PLANE STRESS: ROTATED AXES, MOHR'S CIRCLE AND MAXIMUM IN-PLANE SHEAR

1. RESULT AND CONVENTIONS

A flat layer lies in the x–y plane, and z is its normal. The layer is in plane stress when σzz = σxz = σyz = 0. Three components are then left at each point: σxx, σyy and σxy. Tension is positive. The first index names the normal of the face on which a force acts, and the second names the direction of the force.

Consider a cut that contains the z direction. Its normal n makes the angle θ with the x axis, counted counterclockwise as seen from +z. The tangent m is n turned counterclockwise by a further quarter turn:

  n = (cos θ, sin θ),  m = (−sin θ, cos θ).

The traction t is the force per area that the material on the side to which n points exerts on the material on the other side. Its two components are

  σₙ = t·n (normal stress),  τ = t·m (shear stress).

On axes x′ along n and y′ along m, these are the components σx′x′ and σx′y′. Four abbreviations shorten the algebra:

  c = (σxx + σyy)/2
  d = (σxx − σyy)/2
  s = σxy
  R = √(d² + s²)

The result has three parts.

(a) For every θ the pair (σₙ, τ) lies on a circle with centre (c, 0) and radius R:

  (σₙ − c)² + τ² = R².

(b) The greatest and least normal stresses are the principal stresses σ₁ = c + R and σ₂ = c − R. The shear stress vanishes on their cuts. For R > 0 the direction of σ₁ is the angle θp given by

  cos 2θp = d/R,  sin 2θp = s/R,

and the direction of σ₂ is perpendicular to it. For d ≠ 0 it follows that tan 2θp = 2σxy/(σxx − σyy). This tangent has the same value for both principal directions, so the signs of the cosine and the sine are needed to tell σ₁ from σ₂.

(c) The largest |τ| over all these cuts is R. For R > 0 it acts on cuts whose normals lie at π/4, or 45°, to the principal directions, and the normal stress there is c.

For R = 0 the circle shrinks to a point. The shear stress is then zero on every one of these cuts, and every in-plane direction is principal.

2. ROUTE 1: BALANCE OF FORCES ON A WEDGE

Step 1: the two shear components are equal. Take a small cube of edge ℓ with faces normal to x, y and z, and take moments about the z axis through its centre. The forces ±σxy ℓ² on the two x faces act along ±y, with the lever arm ℓ/2 each, and give the moment +σxy ℓ³. The forces ±σyx ℓ² on the two y faces act along ±x and give −σyx ℓ³.

The variation of stress across the cube and the body force contribute moments of order ℓ⁴ at most, if the stress gradients and the body force are bounded. The moment of inertia is of order ℓ⁵, so a bounded angular acceleration contributes at that order. Without body couples, division by ℓ³ and the limit ℓ → 0 leave

  σxy = σyx.

Step 2: the traction on an inclined cut. Take a wedge with one inclined face, of area A and outward normal n, and let θ first lie between 0 and π/2. The other two side faces have the outward normals −x and −y. Their areas are the projections A cos θ and A sin θ. By action and reaction, the traction on a face with outward normal −x is the negative of that on a face with outward normal +x, and the same holds for y. The forces on the wedge are therefore

  inclined face: A (tx, ty)
  face −x: −A cos θ (σxx, σxy)
  face −y: −A sin θ (σxy, σyy)

The two end faces normal to z carry no traction, because the layer is in plane stress.

Let the wedge shrink at fixed shape. The face forces scale as the square of its size. The body force and the product of mass and acceleration scale as the cube. Division by A therefore removes the latter two in the limit, and the balance of forces becomes

  tx = σxx cos θ + σxy sin θ
  ty = σxy cos θ + σyy sin θ   (1)

In the other quadrants, a negative cosine or sine moves the corresponding face to the opposite side of the wedge. Its area then contains |cos θ| or |sin θ|, and its outward normal changes sign. The two changes combine to the same products as before, so (1) holds there too. At multiples of π/2 it reduces to the definition of the components, together with action and reaction.

Step 3: normal and shear parts. Projecting (1) on n and m gives

  σₙ = σxx cos²θ + σyy sin²θ + 2σxy sin θ cos θ
  τ = −(σxx − σyy) sin θ cos θ + σxy (cos²θ − sin²θ)

The double-angle formulas cos²θ = (1 + cos 2θ)/2, sin²θ = (1 − cos 2θ)/2 and 2 sin θ cos θ = sin 2θ turn these into

  σₙ = c + d cos 2θ + s sin 2θ
  τ = −d sin 2θ + s cos 2θ   (2)

Step 4: the circle. Square σₙ − c and τ from (2) and add:

  (σₙ − c)² = d² cos² 2θ + s² sin² 2θ + 2ds sin 2θ cos 2θ
  τ² = d² sin² 2θ + s² cos² 2θ − 2ds sin 2θ cos 2θ

The mixed terms cancel, and the sum is d² + s² = R². This is part (a).

Step 5: principal directions and greatest shear. For R > 0 the numbers d/R and s/R have squares that add to 1. They are therefore the cosine and the sine of one angle, called 2θp. Inserting d = R cos 2θp and s = R sin 2θp in (2) gives

  σₙ = c + R cos 2(θ − θp)
  τ = −R sin 2(θ − θp)   (3)

The normal stress is greatest at θ = θp, where it equals c + R. It is least at θ = θp + π/2, where it equals c − R. The shear stress is zero at both angles, which proves part (b).

The shear stress reaches +R at θ = θp − π/4 and −R at θ = θp + π/4. At both angles the cosine in (3) vanishes and σₙ = c, which proves part (c).

Reading the circle. Plot σₙ to the right and τ upward. By (3), the point (σₙ, τ) moves clockwise through 2θ when the cut normal turns counterclockwise through θ. A half turn of the normal carries the point once around the circle. A quarter turn carries it to the opposite end of a diameter, so the two cuts with normals x and y are plotted at (σxx, σxy) and (σyy, −σxy). The minus sign arises because the tangent m that belongs to the normal +y is −x.

3. ROUTE 2: VIRTUAL WORK AND A MATRIX IDENTITY

This route starts from work instead of forces on a wedge. It obtains the circle before any principal direction is known and without double angles.

Step 1: stress as a coefficient of work. Let δu be a small virtual displacement field in the plane. The internal virtual work per volume is taken to be

  δw = σxx δεxx + σyy δεyy + σxy δγxy   (4)

with the virtual strains

  δεxx = ∂δux/∂x
  δεyy = ∂δuy/∂y
  δγxy = ∂δux/∂y + ∂δuy/∂x

Strains with an index z do not appear, because their conjugate stresses vanish in plane stress. A virtual rotation has no strain and does no internal work.

Now take a block of volume V in uniform stress, at rest and without body force. Its edges lie along n, m and z, and its centre is at r = 0. The principle of virtual work states that the tractions on its surface do the work V δw. Two choices of δu isolate the two stresses that are sought.

Stretch along n: δu = δe (n·r) n. Let L be the edge along n. The faces normal to n move by ±δe L/2 along n and carry the tractions ±t, so together they contribute (t·n) δe V. On each face normal to m, the displacement is odd about the middle of the face while the traction is uniform, so the work there adds to zero. Hence δw = σₙ δe.

Shear: δu = δg (n·r) m. The faces normal to n now move by ±δg L/2 along m and contribute (t·m) δg V. On the faces normal to m the work again adds to zero for the same reason. Hence δw = τ δg.

Evaluate (4) for the same two fields on the fixed axes. With nx, ny, mx and my the components of n and m, the stretch has δεxx = nx² δe, δεyy = ny² δe and δγxy = 2nx ny δe. The shear has δεxx = mx nx δg, δεyy = my ny δg and δγxy = (mx ny + my nx) δg. Let S be the symmetric matrix with rows (σxx, σxy) and (σxy, σyy). Equating the two expressions for δw gives

  σₙ = n·Sn,  τ = m·Sn   (5)

If the stress varies smoothly from point to point, (5) holds at each point as the limit of a shrinking block.

Step 2: the circle from the Cayley–Hamilton theorem. Since n and m are perpendicular unit vectors, (5) means that

  Sn = σₙ n + τ m.   (6)

The squared length of this vector is σₙ² + τ². Because S is symmetric, the same squared length is n·S²n. The Cayley–Hamilton theorem states that a matrix satisfies its own characteristic equation. For a matrix with two rows this reads

  S² = (tr S) S − (det S) I,

where I is the unit matrix, tr S = 2c and det S = σxxσyy − σxy². Taking n·( )n on both sides gives

  σₙ² + τ² = 2cσₙ − det S.

Completing the square yields

  (σₙ − c)² + τ² = c² − det S.

The right side is (σxx + σyy)²/4 − σxxσyy + σxy² = (σxx − σyy)²/4 + σxy² = R². This is part (a), and it shows that centre and radius follow from the trace and the determinant of S.

Step 3: principal stresses as stationary values. When θ grows, n changes at the rate m and m at the rate −n. From (5) and the symmetry of S,

  dσₙ/dθ = m·Sn + n·Sm = 2τ.   (7)

As a continuous periodic function of θ, σₙ has a greatest and a least value. By (7) the shear stress is zero at both, and by the circle each of the two values is either c + R or c − R.

Let R > 0. If the greatest and the least value were equal, σₙ would be constant. Then σxx = σyy, and (7) would give τ = 0 at every θ, including θ = 0, where τ = σxy. Both d and s would vanish, against R > 0. So the greatest value is σ₁ = c + R and the least is σ₂ = c − R.

Let e₁ and e₂ be unit vectors along which these values occur. With τ = 0, (6) becomes Se₁ = σ₁e₁ and Se₂ = σ₂e₂. The symmetry of S gives σ₁ e₁·e₂ = σ₂ e₁·e₂. Since σ₁ ≠ σ₂, the two directions are perpendicular.

Step 4: the principal angle. Define D = S − cI. The Cayley–Hamilton theorem gives D² = (c² − det S) I = R² I, and the eigenvectors obey De₁ = Re₁ and De₂ = −Re₂. The matrix

  P = (I + D/R)/2

therefore leaves e₁ unchanged and sends e₂ to zero. It is the projector on e₁. With e₁ = (cos θp, sin θp), the entries of this projector are products of the components of e₁, so

  cos²θp = (1 + d/R)/2,  sin θp cos θp = s/(2R).

These are cos 2θp = d/R and sin 2θp = s/R, which completes part (b).

Step 5: greatest shear. The circle gives |τ| ≤ R. Choose the sign of e₂ so that it is e₁ turned counterclockwise by a quarter turn, and let φ be the angle from e₁ to n. Then n = cos φ e₁ + sin φ e₂ and m = −sin φ e₁ + cos φ e₂, and (5) gives

  σₙ = σ₁ cos²φ + σ₂ sin²φ
  τ = −(σ₁ − σ₂) sin φ cos φ

On the circle |τ| = R requires σₙ = c = (σ₁ + σ₂)/2, and hence cos²φ = 1/2. The normals with this property lie at π/4 to the principal directions. At φ = −π/4 the second formula gives τ = (σ₁ − σ₂)/2 = R, and at φ = +π/4 it gives −R. This proves part (c).

4. WHAT EACH ROUTE ASSUMES

Shared premises. The material is treated as a continuum, the stress varies smoothly, and the layer is in plane stress at the point considered. The cuts contain the z direction. Neither route uses a relation between stress and strain, so the result does not depend on whether the material is elastic, isotropic or crystalline.

Route 1 assumes:
- balance of forces and of moments for every small part of the body
- action and reaction across a cut
- bounded body forces, accelerations and stress gradients, so that volume terms drop out as the part shrinks
- no body couples and no moments transmitted across a cut; the symmetry σxy = σyx is then derived

Route 2 assumes:
- the principle of virtual work for a block in equilibrium
- an internal work density that is linear in the virtual strains, as in (4), so that a virtual rotation does no internal work; the symmetry of S is thereby a premise
- smooth virtual displacements, small enough for the linear strain formulas
- the Cayley–Hamilton theorem

5. APPLICATION: A COPPER WIRING FILM

The model. A single-crystal (001) copper film has its cube axes along x, y and z. It is linear elastic and uniformly strained, and its top surface is free of traction. Uniform strain gives uniform stress, so the free surface makes σzz, σxz and σyz zero throughout the film.

The elastic strains, measured from the stress-free crystal, are assumed: εxx = 0.12%, εyy = 0.04% and γxy = 0.06%. The elastic constants are compiled room-temperature values listed by D. N. Blaschke: C11 = 168.3 GPa, C12 = 121.2 GPa and C44 = 75.7 GPa.

From strain to stress. Hooke's law for a cubic crystal on its cube axes reads

  σxx = C11 εxx + C12 (εyy + εzz)
  σyy = C11 εyy + C12 (εxx + εzz)
  σzz = C11 εzz + C12 (εxx + εyy)
  σxy = C44 γxy

Setting σzz = 0 gives εzz = −(C12/C11)(εxx + εyy). Inserting this in the first two lines gives

  σxx = Q11 εxx + Q12 εyy
  σyy = Q12 εxx + Q11 εyy

with Q11 = C11 − C12²/C11 = 81.0 GPa and Q12 = C12 − C12²/C11 = 33.9 GPa.

The circle. Its centre is c = 91.9 MPa and its radius is R = 49.2 MPa. Here d and s are both positive, so 2θp lies in the first quadrant and θp = 33.7°. Five cuts mark out the circle:

  θ = 0 (normal x): σₙ = 110.8 MPa, τ = 45.4 MPa
  θ = π/2 (normal y): σₙ = 73.1 MPa, τ = -45.4 MPa
  θ = θp: σₙ = σ₁ = 141.1 MPa, τ = 0
  θ = θp + π/2: σₙ = σ₂ = 42.8 MPa, τ = 0
  θ = θp − π/4: σₙ = 91.9 MPa, τ = 49.2 MPa

Stress axes and strain axes differ. The strains form a symmetric matrix with the off-diagonal entry γxy/2. The matrix steps of Route 2 apply to it unchanged, so the direction θε of greatest extension obeys tan 2θε = γxy/(εxx − εyy). The stresses obey σxx − σyy = (C11 − C12)(εxx − εyy) and σxy = C44 γxy. Dividing gives

  tan 2θp = [2C44/(C11 − C12)] tan 2θε.

The bracket is 3.21 for the listed constants. The direction of greatest extension is θε = 18.4°, while that of greatest normal stress is 33.7°. A cut whose normal lies along the greatest extension still carries the shear stress 25.0 MPa. In this film the principal stress directions are therefore not those of the principal strains.

The shear stress falls through zero where the normal stress peaks, at θp, but is still positive at the direction of greatest extension θε. The curves show σₙ and τ in the film against the angle θ of the cut normal, for the listed elastic constants and the fixed strains εxx = 0.12%, εyy = 0.04% and γxy = 0.06%.

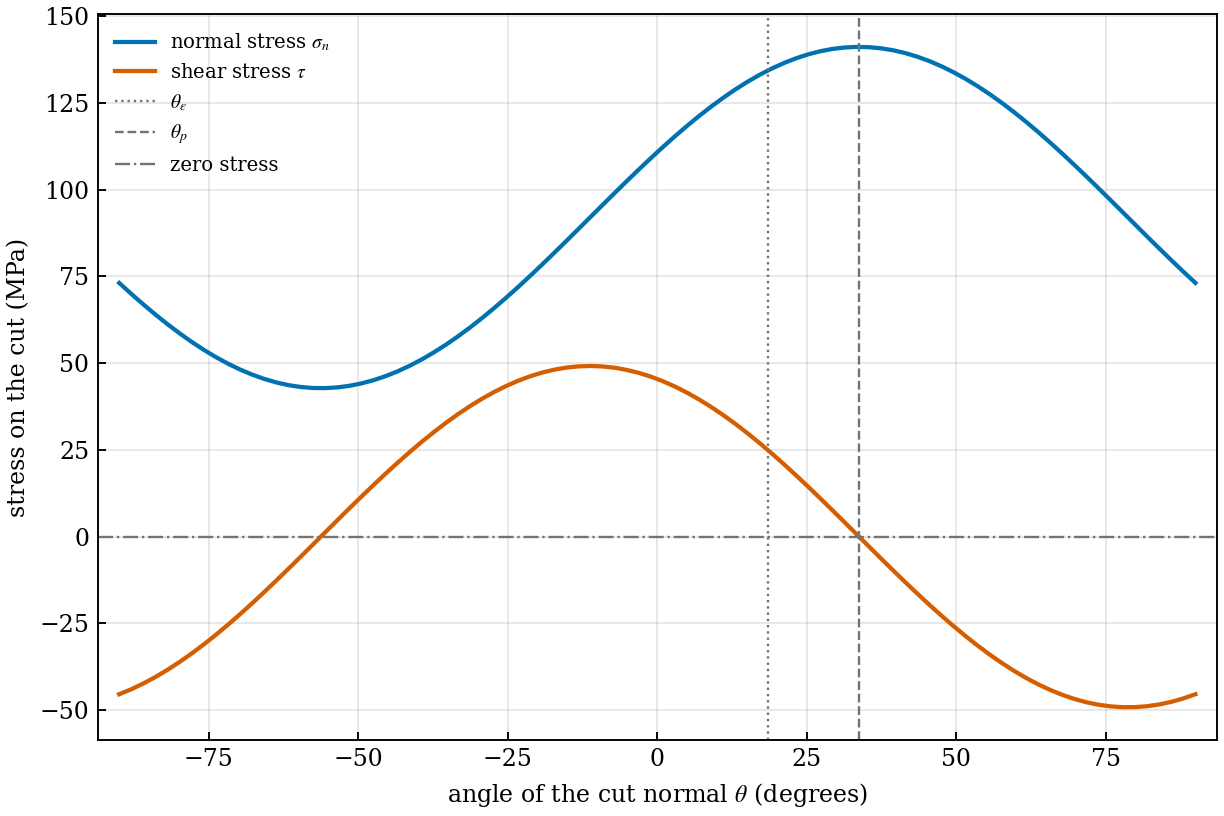

In-plane is part of the statement. Consider cuts whose normal lies in the plane of e₁ and z. The stress components on these two axes are σ₁, 0 and zero shear, and there is no shear coupling to e₂. The same transformation therefore gives a shear stress of magnitude σ₁/2 on the cut halfway between e₁ and z. In the film both principal stresses are positive, so σ₁/2 exceeds R = (σ₁ − σ₂)/2. The values are 70.6 MPa and 49.2 MPa.

The order reverses for pull combined with twist. Model the wall of a thin tube by an axial stress σxx > 0 and a shear stress σxy ≠ 0, with σyy = 0. Then

  σ₁ = σxx/2 + √(σxx²/4 + σxy²)
  σ₂ = σxx/2 − √(σxx²/4 + σxy²)

and σ₁σ₂ = det S = −σxy². The principal stresses have opposite signs, so R = (σ₁ − σ₂)/2 is larger than both σ₁/2 and |σ₂|/2.